# Tuning curve of a paraelectric thin-film capacitor: solution key

## Question

A parallel-plate varactor contains a paraelectric film whose field $E$ and polarization $P$ obey

$$E=aP+bP^3,\qquad a>0,\quad b>0 .$$

Let $C(V)$ be the differential capacitance due to the polarization, and let $V_h>0$ be the bias at which it has fallen to half its zero-bias value. Show that

$$C(V)=\frac{C(0)}{2\cosh\!\left[\tfrac23\,\operatorname{arcsinh}\!\left(2\,\frac{V}{V_h}\right)\right]-1}.$$

Find the limits of the curve, its inverse and its steepest point. Then evaluate it for a model film of the barium strontium titanate kind, 100 nm thick, at room temperature.

## Premises and conventions

1. **Geometry.** The film has thickness $d$ and lies between two electrodes of area $A$. The field is uniform and normal to the electrodes, and fringing fields are left out. Hence $V=Ed$. The quantities $E$, $P$ and $V$ are signed, and all three are positive when the chosen electrode is at the higher potential.

2. **Material law.** The film is homogeneous up to both electrodes, without interface layers and without a built-in field. The coefficients $a$ and $b$ are constants that belong to a fixed temperature and fixed mechanical conditions.

3. **Charge.** The free charge density on the chosen electrode is $D=\varepsilon_0E+P$. The symbol $C$ denotes the polarization part of the capacitance, which comes from the charge $Q=AP$. The vacuum part, from $\varepsilon_0E$, is added separately in part (h).

4. **Capacitance.** $C(V)=dQ/dV$ is the small-signal capacitance at the bias $V$. The signal is slow enough for $P$ to follow the static material law.

## (a) Capacitance in terms of polarization

The slope of the material law is

$$\frac{dE}{dP}=a+3bP^2\ \ge\ a\ >\ 0 .$$

So $E$ rises strictly with $P$. It also runs from $-\infty$ to $+\infty$, because the cubic term dominates at large $|P|$. Each field therefore belongs to one real polarization, and $P$ is a smooth, rising function of $V$.

With $Q=AP$ and $E=V/d$, the chain rule gives

$$C=A\,\frac{dP}{dV}=\frac{A}{d}\,\frac{dP}{dE}=\frac{A}{d}\,\frac{1}{a+3bP^2}. \tag{1}$$

At $V=0$ the polarization is zero, so

$$C(0)=\frac{A}{ad},\qquad \frac{C(V)}{C(0)}=\frac{1}{1+3bP^2/a}. \tag{2}$$

What remains is to express $P$ through $V$, which means solving a cubic equation.

## (b) The halving bias

Let $P_h>0$ be the polarization at $V=V_h$. By (2), the capacitance is halved when $3bP_h^2/a=1$, that is,

$$P_h=\sqrt{\frac{a}{3b}} . \tag{3}$$

Since $P$ rises with $V$ and the ratio in (2) falls as $|P|$ grows, there is one positive bias with this property. The material law gives its value. From (3), $bP_h^2=a/3$, and so

$$V_h=d\left(aP_h+bP_h^3\right)=d\,P_h\left(a+\frac a3\right)=\frac{4ad}{3}P_h
=\frac{4ad}{3}\sqrt{\frac{a}{3b}} . \tag{4}$$

## (c) The cubic in reduced form

Define the reduced polarization and the reduced bias

$$y=\frac{P}{P_h},\qquad v=\frac{V}{V_h}.$$

Inserting $P=P_hy$ in $V=d(aP+bP^3)$ and using $bP_h^2=a/3$ once more gives

$$V=d\left(aP_hy+bP_h^3y^3\right)=adP_h\left(y+\frac{y^3}{3}\right).$$

Division by $V_h=\tfrac43adP_h$ removes every material constant:

$$v=\frac{3y+y^3}{4}. \tag{5}$$

In the same variables, $3bP^2/a=P^2/P_h^2=y^2$, so (2) becomes

$$\frac{C(V)}{C(0)}=\frac{1}{1+y^2}. \tag{6}$$

## (d) Solution of the cubic

The two terms in (5) have the same sign, which suggests the triple-angle formula of the hyperbolic sine. That formula follows from the addition theorem:

$$\begin{aligned}
\sinh3\theta&=\sinh2\theta\cosh\theta+\cosh2\theta\sinh\theta\\
&=2\sinh\theta\cosh^2\theta+(1+2\sinh^2\theta)\sinh\theta\\
&=2\sinh\theta\,(1+\sinh^2\theta)+\sinh\theta+2\sinh^3\theta\\
&=3\sinh\theta+4\sinh^3\theta .
\end{aligned}$$

Set $y=2\sinh\theta$. The hyperbolic sine maps the real line one-to-one onto itself, so every real $y$ corresponds to one real $\theta$ and no solution is lost. Then

$$3y+y^3=6\sinh\theta+8\sinh^3\theta=2\left(3\sinh\theta+4\sinh^3\theta\right)=2\sinh3\theta .$$

Equation (5) now reads $v=\tfrac12\sinh3\theta$, and it can be inverted directly:

$$\theta=\tfrac13\operatorname{arcsinh}(2v),\qquad
P=2P_h\sinh\!\left[\tfrac13\operatorname{arcsinh}\!\left(2\,\frac{V}{V_h}\right)\right]. \tag{7}$$

This is the real root whose uniqueness was shown in part (a).

## (e) The tuning curve

Insert $y=2\sinh\theta$ in the denominator of (6) and use $2\sinh^2\theta=\cosh2\theta-1$:

$$1+y^2=1+4\sinh^2\theta=1+2(\cosh2\theta-1)=2\cosh2\theta-1 .$$

With $\theta$ from (7),

$$\boxed{\,C(V)=\frac{C(0)}{2\cosh\!\left[\tfrac23\operatorname{arcsinh}\!\left(2\,\frac{V}{V_h}\right)\right]-1}\,} \tag{8}$$

which was to be shown. It holds for either sign of $V$ under premises 1 to 4. The curve is even in $V$, because arcsinh is odd and cosh is even. Under these premises two constants fix it: $C(0)$ sets the vertical scale and $V_h$ the horizontal scale.

**Check at the halving bias.** Put $V=V_h$ and let $\varphi=(1+\sqrt5)/2$, which satisfies $\varphi^2=\varphi+1$. Then

$$\varphi^3=\varphi^2+\varphi=2\varphi+1=2+\sqrt5 ,$$

and therefore $\operatorname{arcsinh}2=\ln(2+\sqrt5)=3\ln\varphi$. The argument of the cosh in (8) is $2\ln\varphi$, so the denominator equals

$$\varphi^2+\varphi^{-2}-1=(\varphi-\varphi^{-1})^2+2-1=1+2-1=2,$$

where $\varphi-\varphi^{-1}=1$ follows on dividing $\varphi^2=\varphi+1$ by $\varphi$. The capacitance is $C(0)/2$, as the definition of $V_h$ requires.

## (f) Limits and inverse

**Low bias.** For small $v$, equation (5) gives $y=\tfrac43v+O(v^3)$. With (6),

$$\frac{C(V)}{C(0)}=1-\frac{16}{9}\left(\frac{V}{V_h}\right)^2+O\!\left(\frac{V^4}{V_h^4}\right). \tag{9}$$

The linear term is absent, in agreement with the evenness of (8).

**High bias.** Write (5) for $v>0$ as $4v=y^3(1+3/y^2)$. As $v\to\infty$, $y\to\infty$ and $y^3/(4v)\to1$. Hence $(1+y^2)/(4v)^{2/3}\to1$, and

$$\frac{C(V)}{C(0)}\ \sim\ \left(\frac{4|V|}{V_h}\right)^{-2/3}\qquad(|V|/V_h\to\infty). \tag{10}$$

The absolute value covers negative bias by evenness.

**Inverse.** Let $n=C(0)/C(V)\ge1$ be the tuning ratio. Equation (6) gives $y=\sqrt{n-1}$ for $V\ge0$. Inserting this in $v=y(3+y^2)/4$ yields the bias needed for a given ratio:

$$V=\frac{V_h}{4}\,(n+2)\sqrt{n-1}. \tag{11}$$

For $n=2$ it returns $V=V_h$. Read the other way, (11) determines $V_h$ from the capacitances at zero bias and at one nonzero bias.

## (g) Steepest point of the curve

The slope follows from (5) and (6) with $y$ as the parameter. Their derivatives are

$$\frac{dv}{dy}=\frac34(1+y^2),\qquad
\frac{d}{dy}\,\frac{1}{1+y^2}=-\frac{2y}{(1+y^2)^2}.$$

The quotient of the second by the first, with the scales restored, is

$$\frac{dC}{dV}=-\frac{C(0)}{V_h}\,\frac83\,\frac{y}{(1+y^2)^3}. \tag{12}$$

For $y>0$ the magnitude is largest where $y/(1+y^2)^3$ is largest. Its derivative is

$$\frac{d}{dy}\,\frac{y}{(1+y^2)^3}=\frac{1+y^2-6y^2}{(1+y^2)^4}=\frac{1-5y^2}{(1+y^2)^4}.$$

This is positive below $y=1/\sqrt5$ and negative above it, so the maximum lies at $y_s=1/\sqrt5$. Equations (5) and (6) give the bias and the capacitance there:

$$V_s=\frac{V_h}{4\sqrt5}\left(3+\frac15\right)=\frac{4}{5\sqrt5}\,V_h,\qquad C(V_s)=\frac56\,C(0). \tag{13}$$

Since $1+y_s^2=6/5$, equation (12) gives the slope

$$\left.\frac{dC}{dV}\right|_{V_s}=-\frac{8}{3\sqrt5}\left(\frac56\right)^3\frac{C(0)}{V_h}
=-\sqrt5\left(\frac59\right)^2\frac{C(0)}{V_h}. \tag{14}$$

At this bias a small change in voltage produces the largest change in capacitance per volt.

## (h) The vacuum part

With the full charge density $D=\varepsilon_0E+P$, the electrode charge is $A(\varepsilon_0V/d+P)$. The relation between $P$ and $V$ is unchanged, because the material law and $V=Ed$ are unchanged. Differentiation with respect to $V$ gives

$$C_{\text{tot}}(V)=C(V)+\frac{\varepsilon_0A}{d}. \tag{15}$$

The vacuum part is a constant in parallel with the tunable part. Relative to $C(V)$ it amounts to

$$\frac{\varepsilon_0A/d}{C(V)}=\varepsilon_0a\,\frac{C(0)}{C(V)}=\frac{n}{\chi_0},\qquad \chi_0=\frac{1}{\varepsilon_0a}, \tag{16}$$

where $\chi_0$ is the zero-field susceptibility, defined by $P=\varepsilon_0\chi_0E$ for $E\to0$.

## (i) Numerical illustration

**Data.** The model film of the barium strontium titanate kind is taken to be paraelectric at room temperature, and its coefficients refer to that temperature. Its thickness is $d$ = 100 nm. The electrodes are squares with a side of 10 µm, and the bias is $V$ = 3 V. The zero-field susceptibility is assumed to be $\chi_0$ = 300, and the cubic coefficient is assumed to be $b$ = 2 × 10¹⁰ V m⁵/C³. The results below are those of this model film.

**Step 1: linear coefficient.** From (16), $a=1/(\varepsilon_0\chi_0)$ = 3.76 × 10⁸ m/F.

**Step 2: halving point.** Equation (3) gives $P_h$ = 0.0792 C/m², and (4) gives $V_h$ = 3.98 V.

**Step 3: zero-bias capacitance.** Equation (2) gives $C(0)=A/(ad)$ = 2.66 pF.

**Step 4: tuning ratio.** At the chosen bias, $\operatorname{arcsinh}(2v)$ = 1.200. The denominator of (8) is then $n$ = 1.675.

**Step 5: capacitance under bias.** Division gives $C(V)=C(0)/n$ = 1.59 pF.

**Check without the closed form.** A numerical root of $aP+bP^3=V/d$ is $P$ = 0.0651 C/m². Inserted in (1), it gives $C$ = 1.59 pF, in agreement with Step 5.

**Steepest point.** Equation (13) places it at $V_s$ = 1.42 V, where by (14) the capacitance falls at a rate of 0.461 pF/V.

The tuning curve (8) is plotted for this model film at positive bias, with $d$ = 100 nm, an electrode side of 10 µm, $\chi_0$ = 300 and $b$ = 2 × 10¹⁰ V m⁵/C³ held fixed. The curve leaves zero bias with a horizontal tangent, is steepest at $V_s$ and passes through $C(0)/2$ at $V_h$. Beyond $V_h$ it flattens, so each further volt tunes the capacitance less.

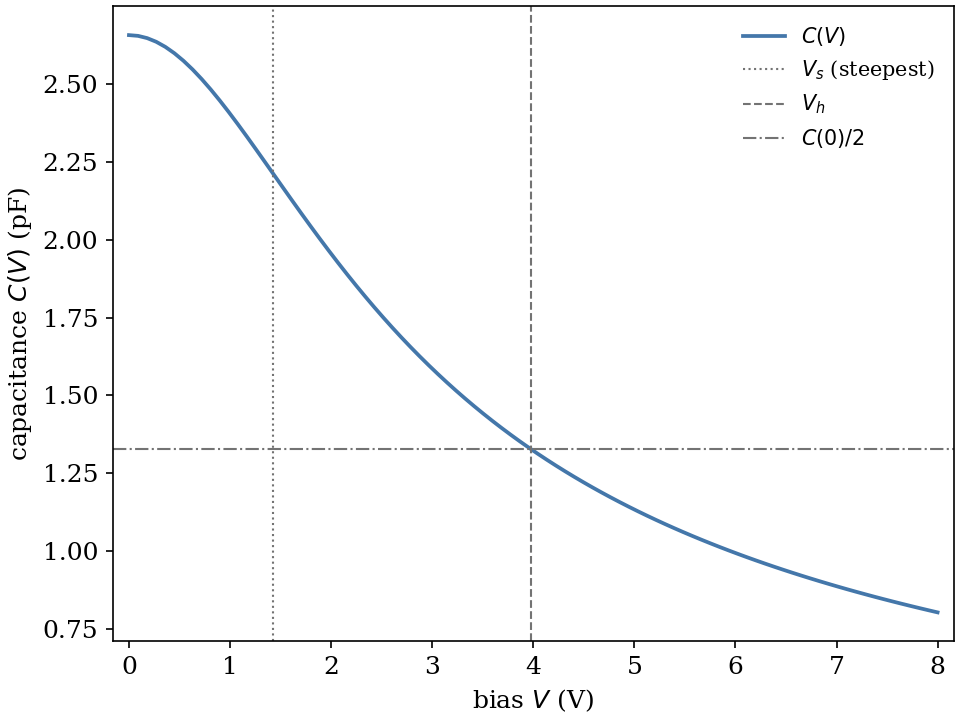

**Vacuum part.** By (15), the constant addition is 0.00885 pF, which is 0.56 % of $C(V)$ at the chosen bias. The total capacitance there is

$C_{\text{tot}}(V)$ = 1.60 pF.